INTERFACE WIDTH FROM GAUSSIAN AND EXPONENTIAL BROADENING

1. Conventions and premises

- z is the mean eroded depth, positive into the sample, with z = 0 at the interface. Oxide fills z < 0 and metal fills z > 0.
- c(z) is the true oxide fraction by volume. For a sharp interface c = 1 at z < 0 and c = 0 at z > 0.
- S(z) is the oxygen Auger signal after background subtraction, scaled to 1 on the oxide plateau and to 0 on the metal plateau. It is taken as linear in the oxide fraction.
- Broadening is linear and does not change with depth. A response function g(u) ≥ 0 with ∫ g(u) du = 1 then describes it:

  S(z) = ∫ c(z′) g(z − z′) dz′   (1)

Integrals without limits run from −∞ to ∞.

For the sharp interface the integrand survives at z′ < 0. Put u = z − z′. As z′ runs from −∞ to 0, u runs from ∞ down to z, and du = −dz′. Hence

  S(z) = ∫_z^∞ g(u) du   (2)

So S falls from 1 to 0, with slope dS/dz = −g(z) wherever g is continuous.

Levels. Write the standard normal density and its upper tail as

  φ(x) = exp(−x²/2)/√(2π)
  Q(x) = ∫_x^∞ φ(s) ds = ½ erfc(x/√2)

The two levels are defined by

  q = Q(1),  p = 1 − q = Q(−1)

Their values are q = 15.87 percent and p = 84.13 percent. The label "16–84 percent" rounds them. Section 5 gives the widths for the rounded levels.

Width. Let z_a be the depth at which S = a. Since S falls, z_p < z_q, and the depth resolution is

  Δz = z_q − z_p   (3)

Each response below gives an S that falls strictly wherever 0 < S < 1, so each crossing is unique.

Two properties follow from (2) and (3).
- Shift: replacing g(u) by g(u − a) moves both crossings by a. Δz is unchanged.
- Mirror: replacing g(u) by g(−u) turns S(z) into 1 − S(−z). Since p + q = 1, the new crossings are −z_q (level p) and −z_p (level q). Their separation is again z_q − z_p.

2. Three mechanisms and their response functions

(a) Uneven erosion. Let the local eroded depth be z + h, where h is normally distributed over the analysed area with mean 0 and constant standard deviation σ. Equal areas contribute equally. Then S(z) is the average of c(z + h). Comparison with (1) gives u = −h, and because the distribution of h is even,

  g(u) = exp(−u²/(2σ²)) / (σ√(2π))   (4)

(b) Ion mixing. Let the ions keep a zone of constant thickness w below the surface fully mixed, with oxide volume fraction x. Material leaves in proportion to its volume fraction, volumes add, and the signal comes from inside the zone, so S = x. When the surface advances by dz, the zone loses x dz of oxide and gains c(z + w) dz at its lower edge:

  w dx/dz = c(z + w) − x   (5)

While the lower edge is still in oxide, x = 1. It reaches the metal at z = −w. From there on c(z + w) = 0, so w dx/dz = −x with x(−w) = 1, and

  x(z) = exp(−(z + w)/w)  for z > −w   (6)

By (2) the response is g(u) = (1/w) exp(−(u + w)/w) for u > −w and 0 otherwise. Apart from a shift by −w, this is the trailing exponential

  g(u) = (1/L) exp(−u/L) for u > 0,  g(u) = 0 for u < 0   (7)

with decay length L = w.

(c) Escape depth. Without mixing, let Auger electrons from a layer at distance s below the surface be weakened by exp(−s/Λ), with one length Λ, measured along the depth axis, for both materials. For z < 0 the normalised signal is

  S(z) = ∫_z^0 exp(−(z′ − z)/Λ) dz′/Λ = 1 − exp(z/Λ)   (8)

and S = 0 for z > 0. The response is g(u) = (1/Λ) exp(u/Λ) for u < 0: the mirror image of (7) with L = Λ. The signal starts to fall before the surface reaches the interface.

3. Width for the Gaussian response

Insert (4) in (2) and substitute u = σs:

  S(z) = Q(z/σ)   (9)

The level q = Q(1) is reached at z_q = σ. The level p = Q(−1) is reached at z_p = −σ. Therefore

  Δz = 2σ   (Gaussian)   (10)

The factor 2 is exact because the levels were defined at one standard deviation on either side of the centre.

4. Width for the one-sided exponential response

Insert (7) in (2). For z > 0

  S(z) = ∫_z^∞ (1/L) exp(−u/L) du = exp(−z/L)   (11)

and S = 1 for z ≤ 0. Both levels are below 1, so both crossings lie at z > 0:

  z_p = L ln(1/p),  z_q = L ln(1/q)

Subtract:

  Δz = κL,  κ = ln(p/q) = 1.668   (one-sided exponential)   (12)

By the shift property, (12) holds for the mixing profile (6) with L = w. By the mirror property, it holds for the escape-depth profile (8) with L = Λ.

Comparison at equal standard deviation. The density (7) has mean L and mean square 2L². Its variance is 2L² − L² = L², so its standard deviation is L. A Gaussian with that standard deviation has width 2L, which is larger than κL. "Twice the standard deviation" is therefore the wrong rule for an exponential response.

Telling the shapes apart. A single width does not fix the shape, since (10) can be solved for σ and (12) for L whatever the reading. The half-level crossing supplies a second reading. Define

  A = (z_q − z_½)/(z_½ − z_p)   (13)

- Gaussian: z_½ = 0, so A = 1.
- Trailing exponential: z_½ = L ln 2, so A = ln(1/(2q))/ln(2p) = 2.21.
- Leading exponential: the mirror exchanges the two intervals, so A = 0.453.

A does not depend on σ or L, nor on a shift of the depth origin.

5. Rounded levels

If the crossings are read at exactly 16 and 84 percent, the same steps give

  Gaussian:     Δz = 1.989 σ
  exponential:  Δz = 1.658 L

Both factors are smaller than those in (10) and (12), because the rounded levels lie closer together. The rest of the text uses p and q as defined in section 1.

6. Gaussian and trailing exponential together

Let mixing act locally while the local eroded depth varies as in (a). Use y = z + w, so that the mixing response takes the form (7) with L = w. A shift leaves the width unchanged.

Step 1: write the average. The function (11) is the probability that a variable u with density (7) exceeds y. With uneven erosion, y becomes y + h, and S is the probability that u > y + h, with u and h independent. At fixed u this requires h < u − y, which has probability Q((y − u)/σ). Averaging over u gives

  S(y) = ∫_0^∞ (1/L) exp(−u/L) Q((y − u)/σ) du   (14)

Step 2: integrate by parts. Since dQ/dx = −φ(x), the derivative of Q((y − u)/σ) with respect to u is φ((y − u)/σ)/σ. The boundary term −exp(−u/L) Q((y − u)/σ) vanishes at u = ∞ and contributes Q(y/σ) from u = 0:

  S(y) = Q(y/σ) + ∫_0^∞ exp(−u/L) φ((u − y)/σ) du/σ   (15)

Here the evenness of φ was used.

Step 3: complete the square in the exponent:

  −u/L − (u − y)²/(2σ²) = −(u − y + σ²/L)²/(2σ²) − y/L + σ²/(2L²)

The remaining integrand is a normal density centred at y − σ²/L. Its integral over u > 0 is Q(σ/L − y/σ). Hence

  S(y) = Q(y/σ) + exp(σ²/(2L²) − y/L) Q(σ/L − y/σ)   (16)

The combined response is a positive density on the whole axis, so S falls strictly. The width is Δz = y_q − y_p, where y_p and y_q are the roots of S = p and S = q.

Limit σ → 0 at fixed L. For y > 0, Q(y/σ) → 0 and Q(σ/L − y/σ) → 1, so S → exp(−y/L). For y < 0, the first term tends to 1 and the second to 0. This is (11). The limiting curve falls strictly through both levels, so the crossings converge to those of (11), and Δz → κL.

Weak exponential, L → 0 at fixed σ. Put y = L + η and u = L + ν in (14). The mean of ν is 0, its variance is L², and its mean absolute cube is proportional to L³. The third derivative of Q is bounded, so a Taylor expansion in ν gives

  S = Q(η/σ) + (L²/2) d²Q(η/σ)/dη² + O(L³)

with

  d²Q(η/σ)/dη² = η φ(η/σ)/σ³

Near the level q put η = σ + δ, with δ of order L². To that order

  q = q − φ(1) δ/σ + L² φ(1)/(2σ²),  so  δ = L²/(2σ)

Near the level p put η = −σ + δ′. The second derivative now has the opposite sign, so δ′ = −L²/(2σ). The common shift L cancels in the difference:

  Δz = 2σ + L²/σ + O(L³)   (17)

Two shortcuts can be compared with this result.
- Add variances: 2√(σ² + L²) = 2σ + L²/σ + O(L⁴). This agrees with (17) through order L².
- Add widths in quadrature: √((2σ)² + (κL)²) = 2σ + κ²L²/(4σ) + O(L⁴). Since κ < 2, this is too small once L/σ is small enough.

The variance rule does not hold for every L/σ: at σ → 0 it gives 2L, whereas the width is κL. For general L/σ the width follows from the roots of (16).

7. Numerical illustration: a model Ta₂O₅/Ta profile

Model: a sharp Ta₂O₅/Ta interface eroded by Ar⁺ ions and followed through the oxygen Auger signal. Mechanisms (a) and (b) act together as in section 6. The parameters are assumed:

  spread of local eroded depth   σ = 1.5 nm (assumed)
  mixing-zone thickness          w = L = 1.2 nm (assumed)
  erosion rate                   v = 0.01 nm/s (assumed, equal in oxide and metal)

Each mechanism alone, from (10) and (12):

  Gaussian:     2σ = 3 nm
  exponential:  κL = 2.00 nm

Both together: with L/σ = 0.800, the roots of (16) are

  y_p/σ = −0.435,  y_½/σ = 0.721,  y_q/σ = 2.02

Returning to the interface as origin, z = y − w:

  upper level p:  z_p = −1.85 nm
  half level:     z_½ = −0.118 nm
  lower level q:  z_q = 1.82 nm

The depth resolution of the model profile is

  Δz = z_q − z_p = 3.68 nm

At the assumed rate, the signal takes Δz/v = 368 s to fall from p to q.

Checks on the shortcuts: quadrature of the two widths gives 3.61 nm, which is too small here. The variance rule gives 3.84 nm, which is too large.

Mixing-zone thickness w is varied in the plot of Δz, with σ held at 1.5 nm. The width from the roots of (16) starts close to the Gaussian value 2σ and approaches the exponential value κw from above as w grows. The variance rule follows it closely at small w but runs clearly too high at large w.

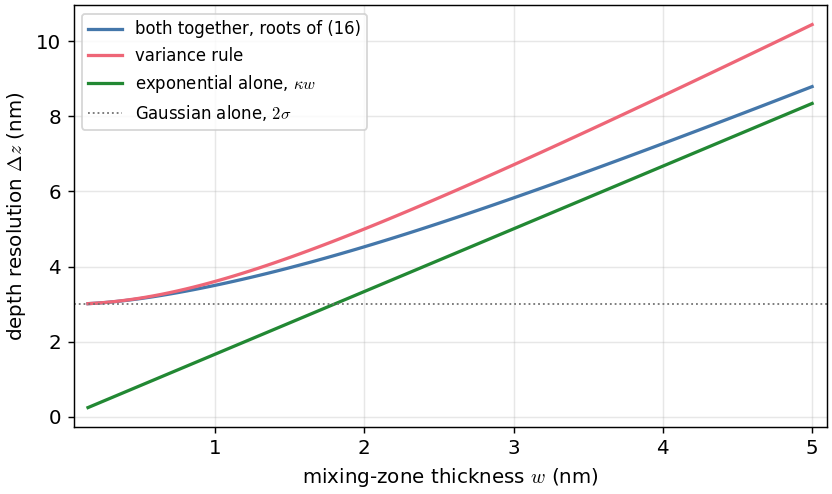

Reading the result backwards: if this width were assigned wholly to a Gaussian, (10) would return σ = 1.84 nm. If it were assigned wholly to an exponential, (12) would return L = 2.20 nm. Both exceed the parameters put in. The asymmetry (13) of the model profile is A = 1.12, between the Gaussian value 1 and the trailing-exponential value 2.21, so the three crossings together reveal that neither pure shape applies.

The half-level crossing lies 0.118 nm before the true interface. In this model, taking the half level as the interface position makes the oxide appear too thin by that amount.